# Estimating a local Rabi energy

Light drives electrons from a valence band to a conduction band. In a mean-field description, each electron feels the field energy $\Omega_0$ plus a Coulomb term from the polarization of the other states. Take the simplest model: all $k$ states are identical, they start unexcited, nothing dephases, and a constant field is tuned to the bare transition. If $P$ is the polarization of one state and $W$ the summed Coulomb coupling, the two contributions are a quarter cycle out of phase, so their squares add:

$$|\Omega|=\sqrt{\Omega_0^2+W^2|P|^2},\qquad |P|=\sqrt{f(1-f)} .$$

Here $f$ is the occupation of the upper band. Three estimates avoid following $P$ in full. Each replaces $|P|$ by something simpler:

- **Weak field:** $|P|=\Omega_0t$, growing steadily with time $t$ (with $\hbar=1$).
- **Saturated:** $|P|=\tfrac12$, the largest value possible.
- **Field alone:** $|P|=0$.

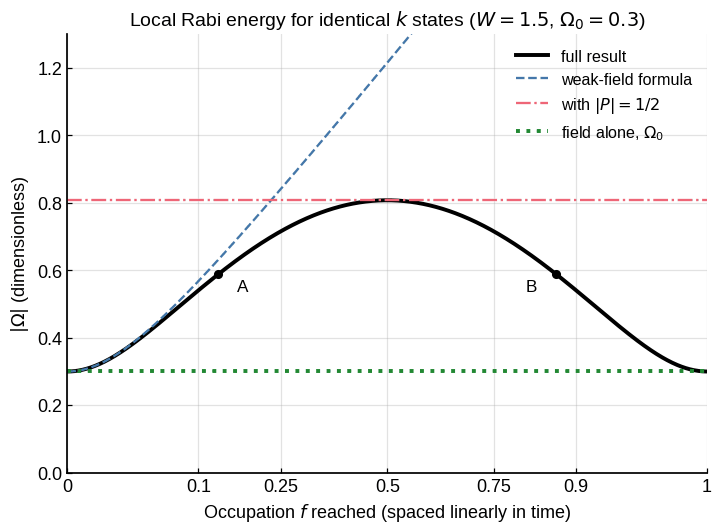

On the left, the choice is between the blue and red lines. Neither ever falls below the black curve, so the lower of the two is the better estimate, and the choice changes where they cross. Read the occupation below that crossing. It can be checked without knowing $W$: the lines meet when $\Omega_0t=\tfrac12$, and since the occupation follows $f=\sin^2(\Omega_0t)$, the changeover lies at $f=\sin^2(\tfrac12)$, with the angle in radians. A stronger interaction would raise the crossing but leave it at the same occupation.

On the right, the choice is between red and green, which enclose the black curve. The better estimate is now the nearer one. At B the black curve stands at about 0.59, some 0.22 below red and 0.29 above green, so saturation still wins. Green takes over only once the black curve has dropped below the midpoint, about 0.55, a little farther to the right. Unlike the first changeover, this one shifts with $W/\Omega_0$.

The field alone thus becomes the best estimate only when almost every electron has been excited. What feeds the Coulomb term is coherence between the bands, and a completely filled upper state has as little of it as an empty one. Green is therefore just as close to black near the left end, but there blue is closer still. A and B show the same symmetry: very different occupations, equal $|\Omega|$.

The horizontal axis holds one more result. Its spacing is linear in time, so compare the stretches from 0 to 0.25, from 0.25 to 0.75, and from 0.75 to 1. They are equally long, exactly as for a two-level system driven by $\Omega_0$ alone, although $|\Omega|$ is largest in the middle stretch. For identical states, the Coulomb shift of the transition energy cancels the effect of the Coulomb part of $\Omega$ on the occupation. For the flopping period, then, the field alone is the right choice throughout: it gives $\pi/\Omega_0$ exactly, even though green lies far below black in the middle.